Charge sloshing in a 20 Å cell of liquid lithium, treated as jellium

Problem

A self-consistent field (SCF) calculation on liquid Li uses a periodic cubic cell of side L = 20 Å. Model the valence electrons as jellium, an electron gas in a rigid, uniform, neutralising background, with density parameter r_s = 3.25. All results belong to this model and rest on these premises:

• The gas is spin-unpolarised and at zero temperature.
• Brillouin-zone sums are replaced by integrals, and the plane-wave basis has no cutoff.
• The potential is the Hartree potential, without exchange and correlation.
• Deviations from the uniform self-consistent density n are treated to first order.

One SCF step builds the potential of an input density n_in, fills its eigenstates and returns n_out. Linear mixing with damping α takes n_in + α(n_out − n_in) as the next input.

(a) Find the factor by which one step multiplies each Fourier component of the density error.
(b) Find the largest stable damping. Follow an error of wavelength L and amplitude 0.1 % of n through one step with α = 0.1.
(c) Find the optimal damping and the number of steps that guarantees a reduction of the root-mean-square error by the factor η = 10⁻⁶. Repeat for sides 2L and 4L, and find the scaling with L.

We use SI formulas, with electron mass m, elementary charge e and Bohr radius a₀ = 4πε₀ħ²/(me²) = 0.5292 Å.

Solution

(a) Response of one step

The density, the Fermi wavenumber and the density of states per volume at the Fermi level (both spins) are

n = 3/[4π(r_s a₀)³] = 0.0469 Å⁻³,
k_F = (3π²n)^(1/3) = 1.116 Å⁻¹,
D = mk_F/(π²ħ²) = 0.0148 eV⁻¹ Å⁻³.

Let δn_in be a Fourier component of n_in − n with wavevector q. The electron number is fixed, so q = 0 carries no error. By Poisson's equation the potential energy of an electron changes by

δV = e² δn_in/(ε₀q²), with e²/ε₀ = 181 eV Å.

First-order perturbation theory for plane waves of energy E(k) = ħ²k²/(2m) gives δn_out = χ₀ δV, where

χ₀ = −4 ∫ d³k (2π)⁻³ / [E(k+q) − E(k)]

is a principal-value integral over the Fermi sphere. The factor 4 counts two spins and the couplings to k + q and k − q. Integrating over angles, with s = k/k_F and x = q/(2k_F), gives χ₀ = −D f(x), where f is the Lindhard function:

f(x) = [1/(2x)] ∫₀¹ s ln|(s + x)/(s − x)| ds
     = 1/2 + [(1 − x²)/(4x)] ln|(1 + x)/(1 − x)|.

Hence δn_out − δn_in = −ε(q) δn_in, with the dielectric function

ε(q) = 1 + (k_TF²/q²) f(x).   (1)

The Thomas–Fermi wavenumber follows from k_TF² = e²D/ε₀ = 4k_F/(πa₀), so k_TF = (12/π)^(1/3)/(a₀√r_s) = 1.639 Å⁻¹. Inserting the response into the mixing rule gives

δn_in(next) = [1 − αε(q)] δn_in.   (2)

Each plane wave thus evolves independently, and the ε(q) are the eigenvalues of the dielectric operator.

(b) Stability

Expanding the logarithm gives, with sums over j = 1, 2, …,

f = 1 − Σ x^(2j)/(4j² − 1) for x ≤ 1,
f = Σ x^(−2j)/(4j² − 1) for x ≥ 1.

So f falls monotonically from 1 to 0. Therefore ε falls monotonically towards 1, and at small q it approaches 1 + k_TF²/q².

The cell admits q = (2π/L)(m₁, m₂, m₃) with integers m₁, m₂, m₃. The largest eigenvalue λ_max belongs to the six shortest nonzero vectors, of length q₁ = 2π/L = 0.314 Å⁻¹. In an orthorhombic cell the same q₁ holds with L the longest side. Here x₁ = q₁/(2k_F) = 0.141 and f(x₁) = 0.9934, so

λ_max = 1 + (k_TF L/2π)² f(x₁) = 28.0.   (3)

The small-q form, 1 + (k_TF L/2π)², gives 28.2.

By (2), every component decays if and only if |1 − αε| < 1 for each admitted q, that is,

0 < α < α_max = 2/λ_max = 0.0714.

For large L, f(x₁) tends to 1 and the L² term dominates (3), so

α_max ≈ 8π²/(k_TF L)²,

which gives 0.0735 for this cell.

Now take the error A cos(q₁z), with z along a cell edge and A = 0.1 % of n = 4.69 × 10⁻⁵ Å⁻³. It creates a potential energy wave of amplitude

e²A/(ε₀q₁²) = 86.0 meV.

Electrons leave the half of the cell that held the surplus, and the output error has amplitude −(λ_max − 1)A, or −2.70 % of n. Mixing with α = 0.1 leaves (1 − αλ_max)A, or −0.180 % of n. The surplus has moved to the other half and grown by a factor of 1.80. This alternation, repeated at every step, is charge sloshing.

The next shell, q = √2 q₁, has ε = 14.4 and a multiplier of −0.442. It decays, and since ε is monotonic, so do all shorter waves. The six longest waves cause the divergence.

(c) Optimal damping and cost

The eigenvalues fill a range from λ_max down to the limit 1, so the worst multiplier has magnitude

ρ = max(|1 − α|, |1 − αλ_max|).

This is smallest when the falling branch 1 − α meets the rising branch αλ_max − 1:

α_opt = 2/(λ_max + 1) = 0.0689,
ρ_opt = (λ_max − 1)/(λ_max + 1) = 0.931.

By Parseval's theorem, N steps multiply the root-mean-square error by at most ρ_opt^N, and an error in the longest waves attains this bound. The required count is

N = ln(1/η)/ln[(λ_max + 1)/(λ_max − 1)],   (4)

rounded up. For large λ_max the denominator tends to 2/λ_max, so

N ≈ (k_TF L)² ln(1/η)/(8π²).   (5)

At fixed r_s the results are:

Side (Å) | λ_max | α_max | N from (4) | N from (5)
20 | 28.0 | 0.0714 | 194 | 188
40 | 110 | 0.0182 | 758 | 752
80 | 436 | 0.00459 | 3013 | 3007

The 20 Å cell needs α < 0.0714 and, at the optimal damping, 194 steps. The two doublings multiply the count by 3.91 and 3.97, approaching the factor 4 of the L² law (5). The longest waves force α to shrink as 1/L², while the shortest waves, with ε → 1, lose just the fraction α of their error in each step.

By (2), one step multiplies the error at wavenumber q by 1 − αε(q), plotted here at r_s = 3.25 for α = 0.1 and for α_opt = 0.0689 of the 20 Å cell, whose smallest nonzero wavenumber is q₁. With α = 0.1 the multiplier lies below −1 at q₁ but is already back in the stable range at √2 q₁, so only the longest waves grow. With α_opt it rises from −ρ_opt at q₁ towards +ρ_opt = 0.931 at large q, so the longest and the shortest waves decay equally slowly.

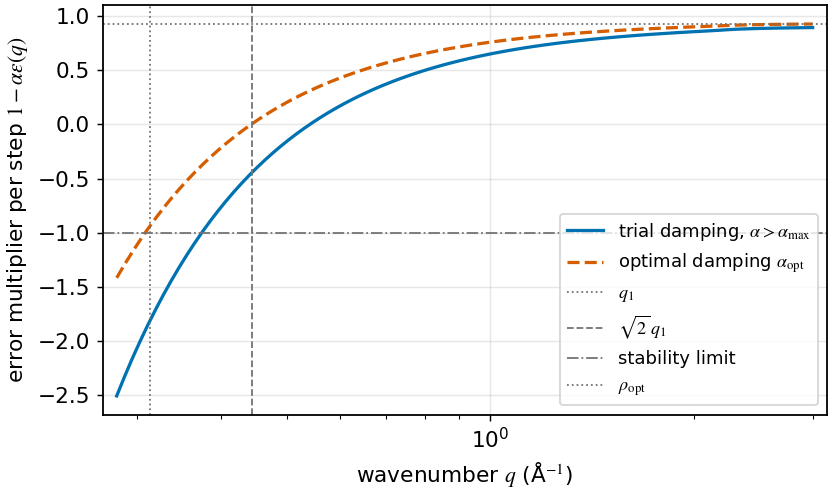

